THE BOTTOM OF THE BAND AND THE RADIUS OF THE CELL
A self-study guide to the Fröhlich–Bardeen equation

Keep a sheet of paper at hand. Each time the text says "Predict", write down your answer before you read on.

1. What will be shown

A crystal with one atom per cell is treated by the cellular method. The cell is replaced by a sphere of the same volume and of radius rₛ, with the ion at its centre. Inside the sphere the electron feels a spherically symmetric potential energy V(r). This function is fixed: changing rₛ changes where the cell ends, not the value of V at a given r.

The state at the bottom of the band has wave vector zero and s symmetry. Its wave function ψ₀(r) is real and satisfies the condition ψ₀′(rₛ) = 0, where a prime means d/dr. It is normalised to one electron in the sphere. Its energy is E₀, which depends on rₛ.

Units: lengths are in bohr (a₀) and energies in rydberg (Ry), so that ħ²/(2mₑ) = 1. An ion of charge +e gives V = −2/r in these units.

Define the number

γ = (4π/3) rₛ³ ψ₀(rₛ)².

The mean density of one electron in the sphere is 1/[(4π/3) rₛ³]. So γ is the density at the cell surface divided by the mean density. A flat wave function has γ = 1.

The result is

dE₀/drₛ = (3γ/rₛ) [V(rₛ) − E₀].   (A)

Predict: if V is the same constant everywhere, what is E₀, and what does (A) give for its slope?

Answer: a constant ψ₀ satisfies both the wave equation and the surface condition, with E₀ = V. The bracket vanishes, and E₀ does not depend on the radius.

2. First derivation: follow the surface condition

The idea is to solve the wave equation outward from the centre for any energy E, and then to ask how E must move to keep the slope zero at a moving surface.

Let φ(r, E) be the solution that is regular at the centre, with φ(0, E) = 1. It obeys

−(r²φ′)′ + (V − E) r² φ = 0.   (1)

This φ is not normalised. Its norm integral is

N = ∫₀^rₛ φ² r² dr, so that ψ₀² = φ²/(4πN).

The allowed energy is fixed by φ′(rₛ, E₀) = 0.

Predict: rₛ grows by a small amount and E₀ follows. Which two changes of φ′ at the surface must cancel?

Answer: the change because the surface has moved, and the change because the energy has moved. Write χ = ∂φ/∂E. Then

φ″(rₛ) + χ′(rₛ) dE₀/drₛ = 0.   (2)

Two quantities are needed, φ″ and χ′ at the surface.

Step 1, the quantity φ″. Written out, (1) reads φ″ + 2φ′/r = (V − E)φ. At the surface φ′ = 0, so

φ″(rₛ) = [V(rₛ) − E₀] φ(rₛ).   (3)

Step 2, the quantity χ′. Differentiate (1) with respect to E:

−(r²χ′)′ + (V − E) r² χ = r² φ.   (4)

Predict: how can V be removed from the pair (1) and (4)?

Answer: multiply (4) by φ, multiply (1) by χ, and subtract. The terms with V − E cancel:

−φ(r²χ′)′ + χ(r²φ′)′ = r² φ².

The left side is a total derivative, namely −[r²(φχ′ − χφ′)]′. Integrate from 0 to rₛ. The lower limit gives nothing for a solution regular at the centre. At the upper limit φ′ = 0. What remains is

rₛ² φ(rₛ) χ′(rₛ) = −N, or χ′(rₛ) = −N/[rₛ² φ(rₛ)].   (5)

The division is allowed. If φ and φ′ both vanished at rₛ, then φ would vanish everywhere, which contradicts φ(0) = 1.

Step 3, put the pieces together. From (2), (3) and (5),

dE₀/drₛ = −φ″(rₛ)/χ′(rₛ) = [rₛ² φ(rₛ)²/N] [V(rₛ) − E₀].

Since φ²/N = 4πψ₀², the first factor is 4πrₛ² ψ₀(rₛ)². By the definition of γ this equals 3γ/rₛ, and (A) follows.

3. Second derivation: add a thin shell to an energy integral

This route never differentiates the wave equation with respect to energy. It writes E₀ as a ratio of integrals and watches the ratio as the upper limit moves.

For a function f(r) define

K = ∫₀^rₛ (f′² + V f²) r² dr,   N = ∫₀^rₛ f² r² dr.

Let f be the band-bottom function for the radius rₛ, with any smooth choice of amplitude. Multiply its wave equation by f and integrate by parts. The surface term rₛ² f f′ vanishes because f′(rₛ) = 0, and the result is K = E₀N. Hence E₀ = K/N.

Now let rₛ change. The function f changes too. Call its rate of change η(r) = ∂f/∂rₛ at fixed r. The solution is continued slightly past the surface with the same wave equation, so that f is defined on the added shell.

Predict: how many kinds of terms does dK/drₛ contain?

Answer: two. One comes from the moving limit and one from the changing function:

dK/drₛ = rₛ² [f′(rₛ)² + V(rₛ) f(rₛ)²] + 2∫₀^rₛ (f′η′ + V f η) r² dr,

dN/drₛ = rₛ² f(rₛ)² + 2∫₀^rₛ f η r² dr.

From E₀ = K/N,

N dE₀/drₛ = dK/drₛ − E₀ dN/drₛ.

Collect the integrals. They form

2∫₀^rₛ [f′η′ + (V − E₀) f η] r² dr.   (6)

Predict: is (6) positive, negative or zero?

Integrate its first term by parts:

(6) = 2rₛ² f′(rₛ) η(rₛ) + 2∫₀^rₛ η [−(r²f′)′ + (V − E₀) r² f] dr.

The surface term is zero because f′(rₛ) = 0. The bracket is zero because f solves the wave equation. So (6) vanishes for every regular η: the ratio K/N is stationary. Note that η itself was not restricted at the surface.

What is left is the contribution of the shell. With f′(rₛ) = 0,

N dE₀/drₛ = rₛ² f(rₛ)² [V(rₛ) − E₀].

Divide by N and use f²/N = 4πψ₀². The factor 4πrₛ² ψ₀(rₛ)² = 3γ/rₛ appears again, and (A) follows a second time.

The last line has a direct reading. The shell brings potential energy V(rₛ) with a weight equal to the charge in it, and keeping the norm at one removes the same weight at energy E₀.

4. Where E₀ is lowest

Predict: can γ shift the condition for a stationary point?

Answer: no. The surface value of ψ₀ is not zero, so γ > 0. The slope therefore vanishes exactly where

E₀ = V(rₛ).

To see which kind of point this is, differentiate (A) once more. At a stationary point the bracket is zero and dE₀/drₛ = 0, which leaves

d²E₀/drₛ² = (3γ/rₛ) V′(rₛ).   (7)

If V increases with r over the range of radii considered, every stationary point in that range is a minimum. Two minima would need a maximum between them, which (7) forbids. So there is at most one stationary point, and if it exists, E₀ is lowest there within the range.

5. The closed curve for γ = 1

Set γ = 1 and V = −2/r. Write r for rₛ. Equation (A) becomes

dE₀/dr + 3E₀/r = −6/r².

Predict: by which power of r should you multiply?

Answer: by r³. The left side becomes the derivative of r³E₀:

d(r³E₀)/dr = −6r, so r³E₀ = −3r² + C.

A minimum needs E₀ = −2/r. Inserting this gives C = r², so a minimum exists if C is positive. Call its radius r₀. Then C = r₀² and

E₀ = −3/r + r₀²/r³.   (B)

At r = r₀ this gives E₀ = −3/r₀ + 1/r₀ = −2/r₀, as it must. The second derivative there is 6/r₀³.

6. When γ departs from one

Keep V = −2/r at the surface, but let γ differ from one.

Predict: which of these relations survive at the minimum: the depth −2/r₀, or the curvature 6/r₀³?

Answer: the depth survives, since it is the condition E₀ = V(r₀). The curvature does not. With V′ = 2/r², equation (7) gives 6γ/r₀³, where γ is taken at r₀.

If γ is a constant other than 1/3, the differential equation can still be solved. The trial form E₀ = A/r + B/r^(3γ) satisfies it when A = −6γ/(3γ − 1). Requiring E₀(r₀) = −2/r₀ fixes B, and

E₀ = −[2/(3γ − 1)] [3γ/r − r₀^(3γ−1)/r^(3γ)].   (C)

For γ = 1 this returns (B).

A model of lithium's kind

To see γ depart from one, take a model that copies one feature of lithium: a valence s state with one node, outside a core of net charge +e. The model uses V = −2/r all the way to the centre. It leaves out the stronger attraction that a nucleus of charge +3e exerts inside the core, so the numbers below belong to the model and not to lithium metal.

Write E = −1/n² with n a positive real number. The regular solution is

φ = exp(−r/n) M(1 − n, 2, 2r/n),

where M(a, b, z) = 1 + (a/b)z + a(a+1)z²/[b(b+1)2!] + … is Kummer's function. Its slope vanishes at rₛ if

(1 − n) M(2 − n, 3, 2rₛ/n) = M(1 − n, 2, 2rₛ/n).   (8)

Predict: for 1 < n < 2, how many nodes does φ have between zero and infinity?

Answer: one. The first term of M(1 − n, 2, z) is 1, and all later terms are negative, so M falls steadily from 1 and crosses zero once. The roots of (8) used here lie in this interval, and φ is negative at the surface, so the node is inside the cell.

At the minimum −1/n² = −2/r₀, so r₀ = 2n². Putting this into (8) leaves one equation for n. Its root is n = 1.666, which gives

r₀ = 5.550 a₀,
E₀(r₀) = −0.3604 Ry,
γ(r₀) = 1.124.

The surface density is larger than the mean density. The curvature at the minimum is 0.0394 Ry/a₀², against 0.0351 Ry/a₀² for γ = 1 at the same r₀.

Now take one chosen radius on each side of r₀.

At rₛ = 4.5 a₀:
E₀ = −0.3225 Ry
V(rₛ) = −0.4444 Ry
γ = 1.151
slope from (A) = −0.0936 Ry/a₀

At rₛ = 9 a₀:
E₀ = −0.2968 Ry
V(rₛ) = −0.2222 Ry
γ = 0.7106
slope from (A) = 0.0177 Ry/a₀

Predict: what do the signs of the slopes say about the position of the minimum?

Answer: at the smaller radius E₀ lies above V and the energy falls as the cell grows. At the larger radius E₀ lies below V and the energy rises. The minimum is between them. At the larger radius γ is below one, so in this model γ does not stay on one side of unity.

How do the closed curves compare at rₛ = 4.5 a₀? With the r₀ of the model, curve (B) gives −0.3287 Ry. Curve (C), with γ held at its value at r₀, gives −0.3237 Ry. The second is closer to the model energy −0.3225 Ry.

The model energy E₀ is compared with V(rₛ) and with the closed curves (B) and (C) as rₛ varies, with r₀ = 5.550 a₀ held fixed in both closed curves and γ = 1.124 in (C). All three energy curves meet V(rₛ) at r₀, where each has its minimum. Towards the left edge (C) lies closer to the model, but towards the right edge (B) does, and there the model energy is below both.

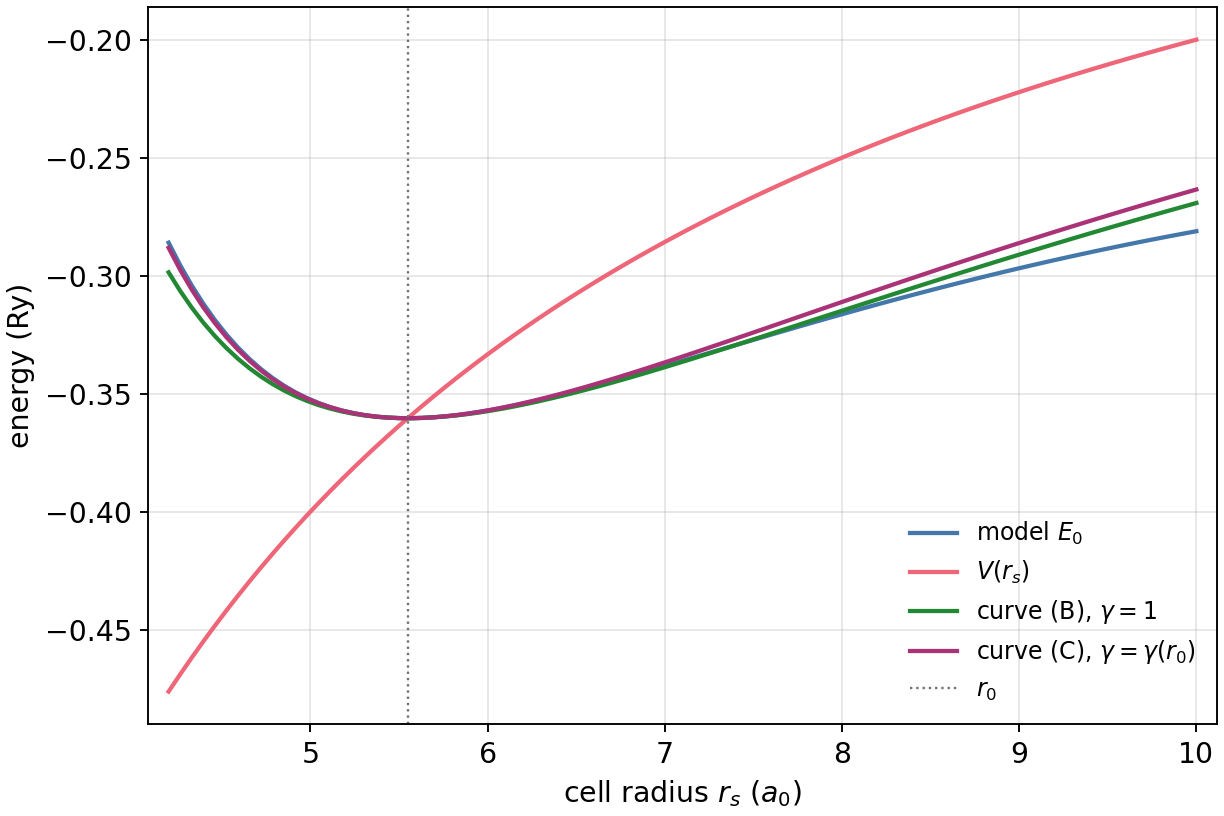

7. What each route assumes

Both routes share these premises:
• The cell is a sphere, and the band-bottom function is an s function with zero slope at rₛ.
• V(r) does not depend on rₛ and is continuous at the surface.
• The solution is regular enough at the centre for the boundary terms there to vanish.
• One branch of solutions is followed as rₛ changes. It need not be the lowest s solution of the potential. In the model above it is the branch with one node.

The first route also assumes that φ can be differentiated with respect to E. It does not have to assume that E₀ is a differentiable function of rₛ. Equation (5) shows that χ′(rₛ) is not zero, and the implicit function theorem then supplies the derivative.

The second route assumes from the start that E₀ and f vary smoothly with rₛ, and that f can be continued over a thin shell. In return it needs no derivative with respect to energy. It uses the stationary property of K/N, not a minimum property, which is why it covers a branch with a node.

The minimum at E₀ = V(rₛ) needs one further premise, V′ > 0. Curve (B) needs two more: γ = 1 and V = −2/r over the whole range of radii in which it is used.

8. Check yourself

Problem 1. Suppose V decreases with r near a radius where E₀ = V(rₛ). What kind of point is it?
Answer: by (7) the second derivative is negative, so E₀ has a local maximum there.

Problem 2. In (B), at which radius is E₀ zero?
Answer: −3/r + r₀²/r³ = 0 gives r = r₀/√3.

Problem 3. A constant γ = 2 and V = −2/r are given. Write E₀(r) and check its minimum.
Answer: (C) gives E₀ = −(2/5)[6/r − r₀⁵/r⁶]. At r = r₀ this is −2/r₀. Its derivative is −(2/5)[−6/r² + 6r₀⁵/r⁷], which vanishes at r₀.